When filling is by far the slowest step, a trap in an insulating film can carry most current at some distance from the electrode that supplies the electrons, because a trap too close to it returns nearly every electron it receives. Let $c$ be the filling rate of the empty trap, $b$ the escape rate back to this left electrode and $w$ the rate onward to the right. Complete transits then occur at the rate

$$R\approx c\,\frac{w}{w+b}.$$

The example is a tunnelling model of a 10 nm hafnia-like film with rough material values and a single trap 1 eV deep.

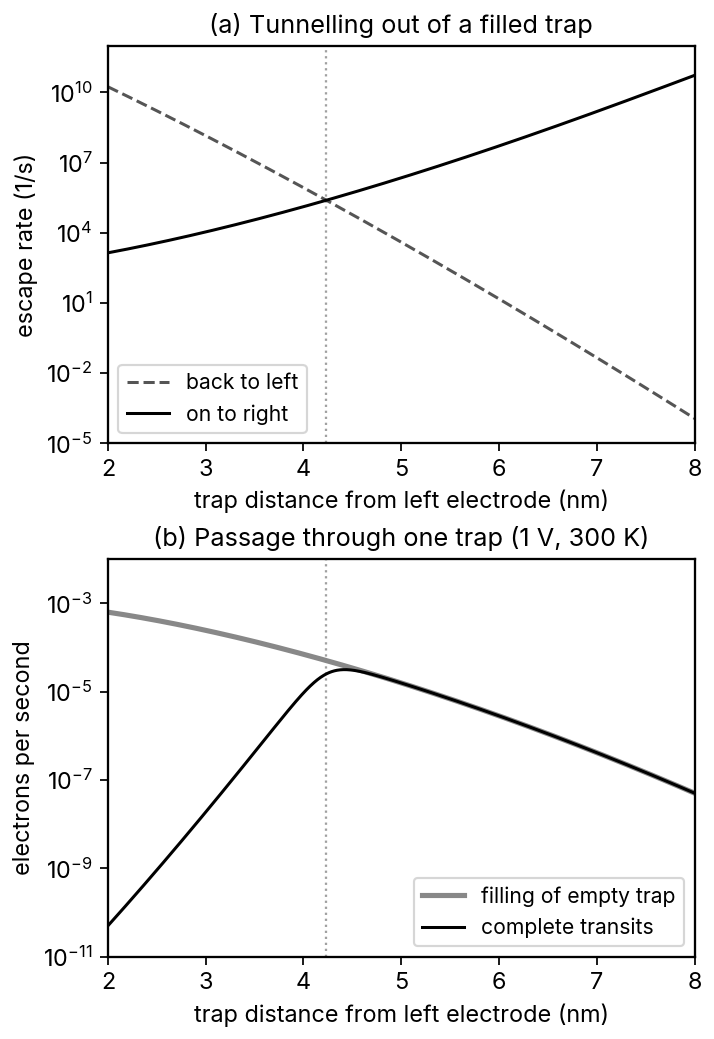

At the left edge of panel (a), the two escape rates differ by about seven orders of magnitude. Only about one filling in $10^7$ therefore leads onward, which lowers the grey curve in (b) to the start of the black one. Far to the right, returns are negligible and the curves merge. Filling itself has become rarer there: the field lowers the trap level, which eases thermal filling, but the longer tunnelling path from the left electrode outweighs this.

The dotted line marks $b=w$, where half the fillings still return. The maximum of $R$ lies slightly beyond it, because suppressing the remaining returns at first gains more than the falling $c$ loses. That gain can never exceed a factor of two, so the decline soon takes over.